Appendix: Radius, mobility and lifetime of a metal filament from the growth of its shape modulations

A.1 Model

A copper filament in SiO₂ is modelled as an infinitely long body of revolution with radius R(z,t) about the z axis. Its interface has an isotropic energy γ per unit area. Atoms of volume Ω move along the interface, and by no other path, with diffusion coefficient Dₛ; their number per unit area is νₛ. The oxide follows the interface without exerting stress, no current flows, and the temperature T is uniform. All results below belong to this model.

Let κ be the sum of the principal curvatures, counted positive for a cylinder. The chemical potential of an interface atom exceeds its value at a flat interface by γΩκ. The Nernst–Einstein relation gives the atom flux per unit length, J = −(Dₛνₛ/kT)γΩ∇ₛκ, where k is Boltzmann's constant and ∇ₛ the gradient along the interface. Conservation of atoms gives the outward normal velocity

v = −Ω∇ₛ·J = B∇ₛ²κ,  B = DₛγΩ²νₛ/(kT).

With primes for z derivatives and g = √(1 + R′²), a body of revolution has v = (∂R/∂t)/g and ∇ₛ²κ = (Rκ′/g)′/(Rg). Hence

∂R/∂t = (B/R)(Rκ′/g)′,  κ = 1/(Rg) − R″/g³.  (1)

A.2 Growth law and lifetime

Put R = r + A(t) cos qz, with wavelength λ = 2π/q, A ≪ r and qA ≪ 1. To first order in A,

κ = 1/r + (q² − 1/r²)A cos qz,

and Eq. (1) becomes ∂R/∂t = Bκ″. The amplitude therefore varies as exp(σt), with

σ = Bq²(1/r² − q²).  (2)

Modulations with λ > 2πr grow and shorter ones decay. As a function of q², σ is a parabola with its maximum at q² = 1/(2r²). The fastest wavelength and its time constant τ = 1/σ are

λₘ = 2√2 πr,  τ = 4r⁴/B.  (3)

We define the lifetime as the time in which this mode, growing according to Eq. (2), takes A/r from an initial value ε₀ to a failure threshold ε₁:

t_L = Λτ = 4Λr⁴/B,  Λ = ln(ε₁/ε₀).  (4)

The fourth power also follows without linearisation. When R and z are measured in units of r and time in units of r⁴/B, Eq. (1) contains no parameter. Filaments of geometrically similar initial shape thus reach a given stage of necking at times proportional to r⁴/B.

A.3 Data and problem

The following readings are made for the exercise. Seven filaments have the same unknown radius r. Each carries one sinusoidal modulation, small enough for Eq. (2) to apply, and is annealed for a time t. The gain G is the final amplitude divided by the initial one.

Run   T (K)   t (s)   λ (nm)   G
1   473   3600   28   0.272
2   473   3600   36   2.15
3   473   3600   45   2.66
4   473   3600   60   2.28
5   473   3600   90   1.51
6   448   14400   45   3.01
7   498   1200   45   2.92

The values yᵢ = ln Gᵢ have independent errors of zero mean and standard deviation s = 0.03. All wavelengths share a calibration factor 1 + c, where c has zero mean and standard deviation s_c = 0.02 and is independent of the gain errors. Times and temperatures are taken as free of error.

The task is to find r, B and τ at T₀ = 473 K and the activation energy of Dₛ, and then to predict the lifetime at 358 K, each with its standard error.

A.4 Inversion at one temperature

Run 1 decays and run 2 grows, so 2πr lies between their wavelengths, and r between 4.46 and 5.73 nm. To use all five runs at T₀, with their common annealing time t₀, write uᵢ = (2π/λᵢ)². Equation (2) is then linear in two parameters:

yᵢ = auᵢ − buᵢ²,  a = Bt₀/r²,  b = Bt₀.

Define Sₙ = Σuᵢⁿ, P = Σuᵢyᵢ and Q = Σuᵢ²yᵢ, with sums over runs 1 to 5. Minimising χ² = Σ(yᵢ − auᵢ + buᵢ²)²/s² gives aS₂ − bS₃ = P and aS₃ − bS₄ = Q. With Δ = S₂S₄ − S₃²,

a = (S₄P − S₃Q)/Δ,  b = (S₃P − S₂Q)/Δ.  (5)

The data yield a = 100.9 nm² and b = 2515 nm⁴, with χ² = 2.9 for three degrees of freedom. The physical parameters are

r = √(b/a) = 4.99 nm,
B = b/t₀ = 0.699 nm⁴/s,
τ = 4bt₀/a² = 3560 s,

and the fastest wavelength is λₘ = 44.4 nm.

The fit of Eq. (5) is plotted as y = au − bu² against the wavelength, together with the readings of runs 1 to 5, at T₀ = 473 K and t₀ = 3600 s. The curve crosses zero at 2πr = 31.4 nm, below which modulations decay. It peaks at λₘ, where y = t₀/τ = 1.01, and falls slowly towards zero at longer wavelengths.

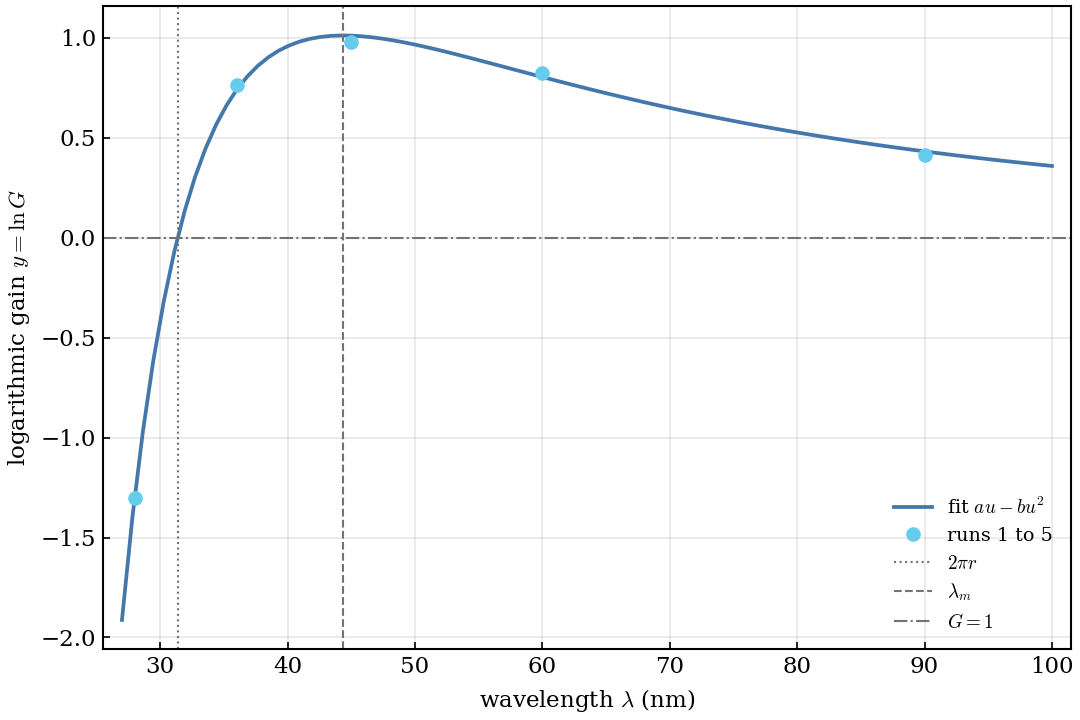

The quantities Dₛ, γ, Ω and νₛ enter Eq. (1) through B, so the gains cannot separate them. With the assumed values γ = 1 J/m², Ω = 0.012 nm³ and νₛ = 20 nm⁻², the model has Dₛ = BkT₀/(γΩ²νₛ) = 1.6 × 10⁻¹⁸ m²/s.

A.5 Propagation of errors

By Eq. (5), errors δyᵢ in the data produce

δa = Σ(S₄uᵢ − S₃uᵢ²)δyᵢ/Δ,  δb = Σ(S₃uᵢ − S₂uᵢ²)δyᵢ/Δ.

Forming the squares and the product and averaging over the independent δyᵢ gives

var a = s²S₄/Δ,  var b = s²S₂/Δ,  cov(a,b) = s²S₃/Δ.

The correlation coefficient is S₃/√(S₂S₄) = 0.956. Each physical parameter has the form f ∝ aᵐbⁿ, so that δf/f = m δa/a + n δb/b to first order in the errors, the order kept from here on. Its relative standard error e(f) from the gains obeys

e(f)² = (s²/Δ)[m²S₄/a² + 2mnS₃/(ab) + n²S₂/b²].  (6)

The calibration error acts differently. Multiplying every wavelength by 1 + c divides every uᵢ by (1 + c)². The fitted yᵢ stay unchanged when a is multiplied by (1 + c)² and b by (1 + c)⁴. Thus f changes by the factor (1 + c)^(2m+4n), which adds |2m + 4n|s_c in quadrature to Eq. (6).

Quantity   m   n   Gain error (%)   Calibration error (%)   Total (%)
r   −1/2   1/2   0.24   2.0   2.0
B   0   1   1.5   8.0   8.1
τ   −2   1   1.8   0   1.8

Calibration dominates the errors of r and B but cancels in τ, because r⁴ and B carry the same factor (1 + c)⁴. Combining the total errors of r and B in Eq. (3) as though they were independent would give 11 % for τ, more than five times the correct value.

A.6 Activation energy

Take Dₛ = D₀ exp(−E/kT), with D₀, E, γ, Ω, νₛ and r independent of temperature. Then

B(T) = B(T₀)(T₀/T) exp[−(E/k)(1/T − 1/T₀)].  (7)

Runs 6 and 7 have the same radius and wavelength, so by Eq. (2) their rates y/t are in the ratio of their values of B. Solving for E gives

E = k ln[T₇y₇t₆/(T₆y₆t₇)]/(1/T₆ − 1/T₇).

The logarithm changes by δy₇/y₇ − δy₆/y₆, so the standard error is

s_E = ks √(1/y₆² + 1/y₇²)/(1/T₆ − 1/T₇).

The result is E = 0.985 ± 0.015 eV. It contains no length and shares no reading with runs 1 to 5. Its error is therefore independent of those in Section A.5.

A.7 Predicted retention

Assume ε₀ = 0.01 and ε₁ = 0.2, so that Λ = 3.00, and hold these values fixed in the error analysis. Equation (4) gives t_L = 1.07 × 10⁴ s at T₀, with the relative error of τ. At another temperature, Eq. (7) gives

t_L(T) = Λτ(T₀)(T/T₀) exp(wE),  w = (1/T − 1/T₀)/k,

with relative variance e(τ)² + (w s_E)². At 358 K the lifetime is 1.9 × 10⁷ s, with a standard error of 12 %. The larger of the two contributions is that of the activation energy, w s_E = 11.8 %.

Finally, Eq. (4) gives the radius r* at which the lifetime reaches a target t*:

r* = [B(T)t*/(4Λ)]^(1/4).

Its relative standard error is ¼√[e(B)² + 16s_c² + (w s_E)²], where e(B) is the gain error of Eq. (6). For t* = 3.0 × 10⁸ s at 358 K, the model requires r* = 9.9 ± 0.4 nm. Enlarging the radius by a factor of 1.99 thus lengthens the lifetime by the required factor of 15.8.